## Why does the optical hybridisation gap scale as the square root of the coherence temperature?

I am building a minimal model for filled skutterudites such as YbFe$_4$Sb$_{12}$ and CeRu$_4$Sb$_{12}$: one conduction band hybridised with one renormalised $f$ level. The model has a small coherence scale $T^*$, and I expected its optical gap to be of order $T^*$ too. Instead I find something much closer to $\sqrt{T^*D}$, with $D$ the half-width of the conduction band.

How are the optical gap, the mass enhancement and $T^*$ related, and what happens to the Drude peak? I would like to see two derivations that do not lean on each other. Does anything change if the $f$ level lies below the chemical potential instead of above it?

---

## Answer

The vertical gap measures the renormalised hybridisation $V^*$, and the electron count ties $V^{*2}$ to the product of $T^*$ and the bandwidth. For $V^*>T^*$,

$$\frac12\,\Delta_{\rm opt}=V^*,\qquad \frac{m^*}{m}=1+\left(\frac12\,\frac{\Delta_{\rm opt}}{T^*}\right)^2 .$$

For a flat conduction density of states,

$$\Delta_{\rm opt}=2\sqrt{2Dn_fT^*\left(1+\frac{T^*}{2Dn_c}\right)} .$$

If scattering acts on the conduction electrons, the Drude weight and the scattering rate are both multiplied by $m/m^*$.

### Conventions

- Energies are measured from the chemical potential, and the temperature is zero. $T^*$ is an energy; the coherence temperature is identified with $T^*/k_B$.
- The renormalised $f$ level lies at $+T^*$ and has no dispersion. The hybridisation $V^*$ is local and real.
- The conduction energy is $\varepsilon$, with $\varepsilon_{\mathbf k}=\varepsilon_{-\mathbf k}$. Its density of states per spin and cell is $\rho=1/(2D)$ over a band of width $2D$.
- $n_c$ and $n_f$ are fillings per spin and cell, with $n_c+n_f<1$.
- The photon energy is $\Omega=\hbar\omega$, and the photon momentum is set to zero.
- Only the conduction electrons carry current. With $\mathcal V$ the volume, their transport function, including both spins, is

$$\Phi(\varepsilon)=\frac{2e^2}{\mathcal V}\sum_{\mathbf k}v_x^2\,\delta(\varepsilon-\varepsilon_{\mathbf k}).$$

- $m^*/m$ is the ratio of the conduction velocity to the quasiparticle velocity at the same Fermi wavevector.

### Route 1: diagonalise the bands and apply the golden rule

**Bands and gap.** At each wavevector the quasiparticle Hamiltonian is

$$H=\begin{pmatrix}\varepsilon&V^*\\V^*&T^*\end{pmatrix},\qquad
E_\pm=\frac{\varepsilon+T^*}{2}\pm\frac R2,\qquad R=2\sqrt{\frac{(\varepsilon-T^*)^2}{4}+V^{*2}} .$$

A vertical transition costs $E_+-E_-=R$. Its minimum is twice $V^*$, reached at $\varepsilon=T^*$.

The transition also needs a filled initial state and an empty final state. Since $R>|\varepsilon-T^*|$, the upper band obeys $E_+>T^*>0$ and is empty. The lower band crosses zero where $\det H=0$, which gives the conduction energy on the Fermi surface:

$$\varepsilon_L=\frac{V^{*2}}{T^*} .$$

The lower band rises with $\varepsilon$, so the states below $\varepsilon_L$ are filled. The point $\varepsilon=T^*$ is among them if $V^*>T^*$ and if the band bottom lies below $T^*$. Under these conditions $\Delta_{\rm opt}$ is twice $V^*$.

**Mass.** The eigenvalue equation can be solved for $\varepsilon$:

$$\varepsilon=E-\frac{V^{*2}}{E-T^*}\quad\Rightarrow\quad \frac{d\varepsilon}{dE}=1+\frac{V^{*2}}{(E-T^*)^2} .$$

Let $w=dE_-/d\varepsilon$. The quasiparticle velocity is $w$ times the conduction velocity, so at $E=0$

$$\frac{m^*}{m}=\frac1{w_L}=1+\frac{V^{*2}}{T^{*2}}=1+\left(\frac12\,\frac{\Delta_{\rm opt}}{T^*}\right)^2 .$$

**Scaling with $T^*$.** By the Hellmann–Feynman theorem, $w$ is also the conduction-electron weight of the lower-band state, and $1-w$ is its $f$ weight. Let the bottom of the lower band lie at $E=-B$, where $\varepsilon=\varepsilon_b=-B+V^{*2}/(B+T^*)$. Then

$$n_c=\rho\int_{\varepsilon_b}^{\varepsilon_L}w\,d\varepsilon=\rho B,$$

$$n_f=\rho\int_{\varepsilon_b}^{\varepsilon_L}(1-w)\,d\varepsilon
=\rho V^{*2}\left(\frac1{T^*}-\frac1{T^*+B}\right).$$

Inserting $B=2Dn_c$ and solving for the hybridisation gives

$$V^{*2}=2Dn_f\,T^*\left(1+\frac{T^*}{2Dn_c}\right).$$

With $n_f=1/2$ and $T^*\ll 2Dn_c$ this becomes $\Delta_{\rm opt}\simeq2\sqrt{T^*D}$. In terms of the fillings, the mass is

$$\frac{m^*}{m}=1+\frac{n_f}{n_c}+\frac{2Dn_f}{T^*} .$$

At fixed $D$ and fillings, a smaller $T^*$ therefore lowers the gap as a square root, while the mass grows as $1/T^*$ at leading order.

**Interband absorption.** The current matrix element between the two bands is $ev_x$ times the product of their conduction amplitudes. The square of that product is $w(1-w)=V^{*2}/R^2$. The golden rule gives

$$\sigma_1^{\rm inter}(\Omega)=\frac{\pi\hbar}{\Omega}\int_{\varepsilon_b}^{\varepsilon_L}d\varepsilon\,\Phi(\varepsilon)\frac{V^{*2}}{R^2}\,\delta(\Omega-R).$$

The delta function selects $\varepsilon=T^*\pm2\sqrt{\Omega^2/4-V^{*2}}$, with $|dR/d\varepsilon|=2\sqrt{\Omega^2/4-V^{*2}}/\Omega$. Each filled solution contributes

$$\frac{\pi\hbar\,\Phi(\varepsilon)\,V^{*2}}{2\Omega^2\sqrt{\Omega^2/4-V^{*2}}},$$

so the absorption starts at twice $V^*$ with an inverse-square-root edge.

**Drude weight.** Let $W$ be the area of the Drude peak over all positive and negative $\omega$. The intraband velocity is $wv_x$, hence

$$W=\pi\int d\varepsilon\,\Phi(\varepsilon)\,w^2\,\delta(E_-)=\pi\Phi(\varepsilon_L)\,w_L=\pi\Phi(\varepsilon_L)\frac{m}{m^*} .$$

The reference value $\pi\Phi(\varepsilon_L)$ belongs to an unhybridised conduction band filled to $\varepsilon_L$.

**Scattering rate.** Let a fraction $c_i$ of the cells carry a weak static potential $U$ that acts on the conduction orbital. In the unhybridised band the golden-rule rate is $1/\tau=(2\pi/\hbar)c_iU^2\rho$. For quasiparticles on the Fermi surface the squared matrix element gains a factor $w_L^2$, and the density of states becomes $\rho/w_L$:

$$\frac1{\tau^*}=\frac{2\pi}{\hbar}c_iU^2w_L^2\,\frac{\rho}{w_L}=\frac{m}{m^*}\frac1\tau .$$

The scattering is isotropic, so this is also the rate at which the current relaxes. The static conductivity $W\tau^*/\pi=\Phi(\varepsilon_L)\tau$ does not contain $m^*$.

### Route 2: a self-energy and the Kubo formula, without bands

**Self-energy.** Start from a bare level $\varepsilon_f$, a bare hybridisation $V_0$ and a local $f$ self-energy $\Sigma_f(\nu)=\Sigma_f(0)+(1-1/Z)\nu$ with real $\Sigma_f(0)$. Eliminating the $f$ electron gives the conduction electron the self-energy

$$\frac{V_0^2}{\nu-\varepsilon_f-\Sigma_f(\nu)}=\frac{V^{*2}}{\nu-T^*},\qquad V^{*2}=ZV_0^2,\qquad T^*=Z\left[\varepsilon_f+\Sigma_f(0)\right].$$

Add a constant damping $\Gamma=\hbar/(2\tau)$ of the conduction electron. Its retarded Green function is

$$G_c(\varepsilon,\nu)=\frac1{X(\nu)-\varepsilon+i\Gamma},\qquad X(\nu)=\nu-\frac{V^{*2}}{\nu-T^*} .$$

**Conductivity.** Take $\Phi$ constant and the band edges far enough away to extend the $\varepsilon$ integral to infinity. Assume that the irreducible vertices are local; since the velocity is odd in $\mathbf k$, the vertex corrections then vanish. The Kubo formula contains the product of two spectral functions, $A=-\operatorname{Im}G_c/\pi$. Each is a Lorentzian in $\varepsilon$, and the integral over their product is another Lorentzian:

$$\sigma_1(\Omega)=\frac{\hbar\Phi}{\Omega}\int_{-\Omega}^{0}d\nu\,\frac{2\Gamma}{\left[X(\nu+\Omega)-X(\nu)\right]^2+4\Gamma^2} .$$

The spectrum is now governed by one function:

$$X(\nu+\Omega)-X(\nu)=\Omega\left[1+\frac{V^{*2}}{(\nu+\Omega-T^*)(\nu-T^*)}\right].$$

**Drude peak.** For $\Omega\ll T^*$ both factors in the denominator tend to $-T^*$. The bracket becomes $1+V^{*2}/T^{*2}$, and

$$\sigma_1(\omega)=\frac{\Phi\tau}{1+\left[\omega\tau\left(1+V^{*2}/T^{*2}\right)\right]^2} .$$

On the Fermi surface $\varepsilon=X(0)$, and the quasiparticle velocity is the conduction velocity divided by $X'(0)$. Hence $m^*/m=X'(0)=1+V^{*2}/T^{*2}$, the same factor that multiplies $\omega\tau$. The half-width in $\omega$ is $1/\tau^*=(m/m^*)/\tau$, the area is $\pi\Phi\,m/m^*$, and the height remains $\Phi\tau$.

**Gap.** As $\Gamma\to0$, absorption at finite $\Omega$ requires $X(\nu+\Omega)=X(\nu)$. Write $b=T^*-\nu$, which is at least $T^*$ because $\nu\le0$. The condition becomes $b(\Omega-b)=V^{*2}$, or

$$\Omega=b+\frac{V^{*2}}{b} .$$

Its minimum is twice $V^*$, at $b=V^*$, which is allowed if $V^*\ge T^*$. This reproduces the threshold without diagonalising a Hamiltonian.

The line shape follows too. At a solution, the slope of $X(\nu+\Omega)-X(\nu)$ with respect to $b$ has magnitude $2\Omega\sqrt{\Omega^2/4-V^{*2}}/V^{*2}$. The Lorentzian tends to $\pi$ times a delta function, so each allowed solution contributes

$$\frac{\pi\hbar\Phi V^{*2}}{2\Omega^2\sqrt{\Omega^2/4-V^{*2}}},$$

in agreement with Route 1 for constant $\Phi$.

**Scaling with $T^*$.** For counting, let $\Gamma\to0$. The local conduction spectrum equals $\rho$ wherever $X(\nu)$ lies inside the band. If the occupied spectrum begins at $\nu=-B$, then $n_c=\rho B$. Luttinger's theorem fixes the total filling by the Fermi volume:

$$n_c+n_f=\rho\left[X(0)-X(-B)\right]=\rho\left[B+\frac{V^{*2}}{T^*}-\frac{V^{*2}}{T^*+B}\right].$$

Subtracting $n_c$ and inserting $B=2Dn_c$ gives

$$V^{*2}=2Dn_fT^*\left(1+\frac{T^*}{2Dn_c}\right),$$

and with it the square-root law for $\Delta_{\rm opt}$.

### Where the lost Drude weight goes

Let $\Phi$ be constant down to energies far below $T^*$. Integrating the interband part of Route 1 over positive frequencies gives

$$\int_0^\infty\sigma_1^{\rm inter}\,d\omega=\pi\Phi\int_{-\infty}^{\varepsilon_L}\frac{V^{*2}}{R^3}\,d\varepsilon=\frac{\pi\Phi}{2}\left(1-\frac m{m^*}\right).$$

The positive-frequency half of the Drude peak has area $(\pi\Phi/2)\,m/m^*$. The two parts add up to $\pi\Phi/2$, so the weight missing from the Drude peak reappears above the threshold at twice $V^*$.

### Numbers for a model

The following parameters are assumed, and the results belong to this model rather than to either skutterudite: $D=$ 0.5 eV, $n_c=$ 0.3, $n_f=$ 0.5 and $\hbar/\tau=$ 10 meV, with three assumed values of $T^*$.

| $T^*$ (meV) | $\Delta_{\rm opt}$ (meV) | $2\sqrt{T^*D}$ (meV) | $m^*/m$ | $\hbar/\tau^*$ (meV) |
|---:|---:|---:|---:|---:|
| 1 | 44.8 | 44.7 | 503 | 0.0199 |
| 4 | 90.0 | 89.4 | 128 | 0.0783 |
| 16 | 184 | 179 | 33.9 | 0.295 |

From the first row to the last, $T^*$ grows by a factor of 16, but the gap grows by a factor of 4.10. All three rows satisfy $V^*>T^*$, so $\Delta_{\rm opt}$ exceeds twice $T^*$ in each.

The plot below shows $\Delta_{\rm opt}$ against $T^*$ on logarithmic axes, with $D=$ 0.5 eV, $n_c=$ 0.3 and $n_f=$ 0.5 held fixed, together with $2\sqrt{T^*D}$ and $2T^*$. The gap follows the square-root law at small $T^*$ and rises slightly above it at large $T^*$. It stays above $2T^*$ over the whole range, and the ratio of the two grows as $T^*$ falls.

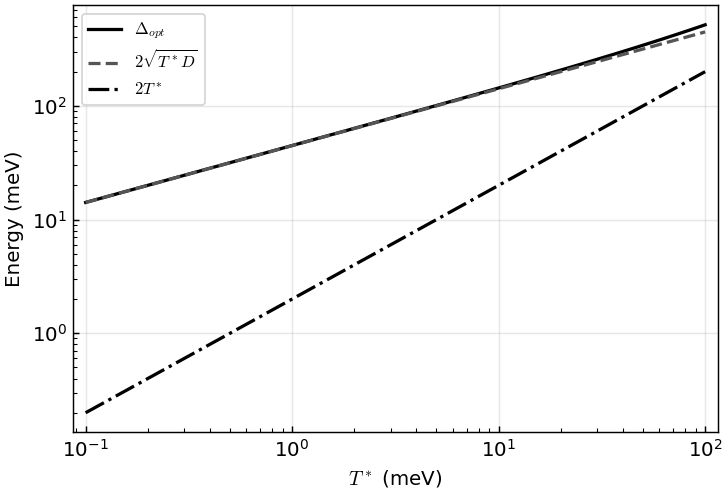

### If the $f$ level lies below the chemical potential

Reverse the sign of every energy and exchange filled with empty states. A level at $-T^*$ is mapped onto the case above, with $n_c$ and $n_f$ now counting holes per spin. The transition energies are unchanged, and only $V^{*2}$ enters, so the formulas keep their form.

### What each route assumes

**Both routes** assume zero temperature, vertical transitions, one conduction band, a dispersionless $f$ level, a local hybridisation and a current carried by conduction electrons. The threshold at twice $V^*$ needs $V^*>T^*$ and a band bottom below $T^*$. The closed formula for $V^{*2}$ needs a flat density of states.

**Route 1** assumes:

- a quadratic quasiparticle Hamiltonian whose $f$ occupation equals $n_f$;
- undamped bands for the gap and the Drude weight;
- weak, short-range, static disorder on the conduction orbital for the scattering rate.

It allows $\Phi$ to depend on energy, except in the weight balance.

**Route 2** assumes:

- a real $f$ self-energy, linear in energy over the whole range used;
- a constant conduction-electron damping $\Gamma$, whose microscopic origin is left open apart from the next condition;
- local irreducible vertices in the Kubo formula;
- a constant $\Phi$ and distant band edges in the Kubo integral;
- Luttinger's theorem for the electron count.

It needs neither eigenvectors nor an $f$ occupation computed from them.